# Three displacement steps for a silane Hessian

A Hessian, the matrix of second derivatives of the energy, can be built by moving each atom by $\pm h$ along each axis and differencing the gradients. A gradient error of up to $\varepsilon$ then contributes at most $\varepsilon/h$. Anharmonicity contributes about $Mh^2/6$ at most, where $M$ is the largest third derivative of the gradient along the displacement.

**Problem.** Three steps are on offer for silane, treated with Hartree–Fock in the minimal STO-3G basis. Which suits silicon when gradients are rounded to five decimals? Does a sixth decimal change the choice? Should hydrogen use the same step?

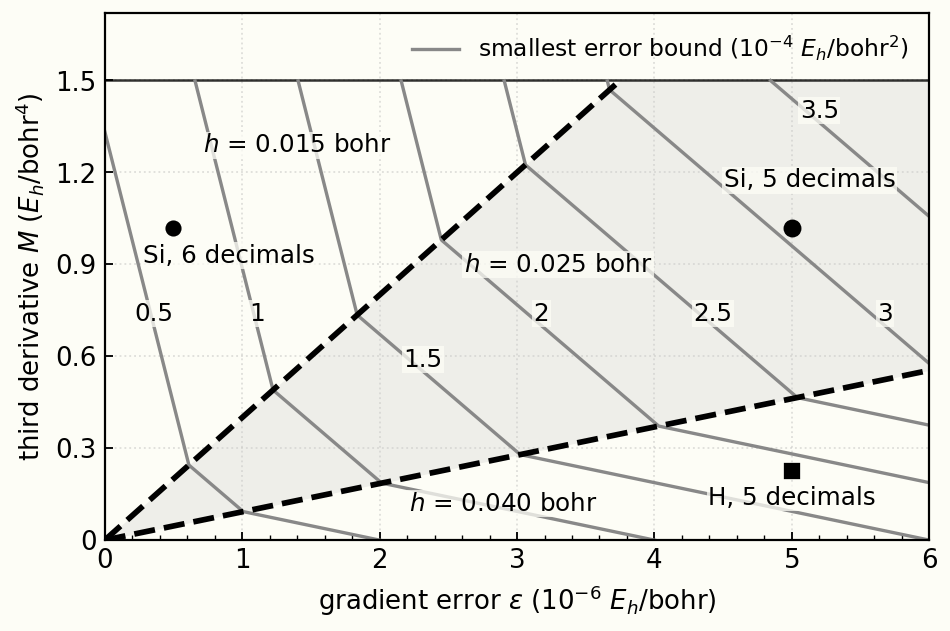

**Silicon, five decimals.** The right-hand dot lies in the shaded wedge, so the middle step wins. The nearest grey line gives its error bound.

**Silicon, six decimals.** Go left at constant height to the other dot. The upper dashed line, where two steps tie, is crossed after $\varepsilon$ has roughly halved; beyond it the shortest step is best. With $M\approx1.0$ and $\varepsilon=0.5\times10^{-6}$, in the figure's units:

- keeping $h=0.025$: $(1.04+0.20)\times10^{-4}\approx1.2\times10^{-4}$
- changing to $h=0.015$: $(0.38+0.33)\times10^{-4}\approx0.7\times10^{-4}$

With the old step, anharmonicity dominates and most of the remaining error is untouched by better gradients. The extra decimal pays fully only if the step shrinks too.

**Hydrogen, five decimals.** Now drop from the right-hand dot to the square. The noise is unchanged, but $M$ is much smaller, and the square falls in the territory of the longest step. With $M\approx0.22$, that step lowers the bound from about $2.2\times10^{-4}$ to $1.8\times10^{-4}$.

This last choice belongs to the axes used. For a hydrogen displaced along its bond, $M$ is about 1.16: the square would move up past the silicon dot, and both atoms would want the same step.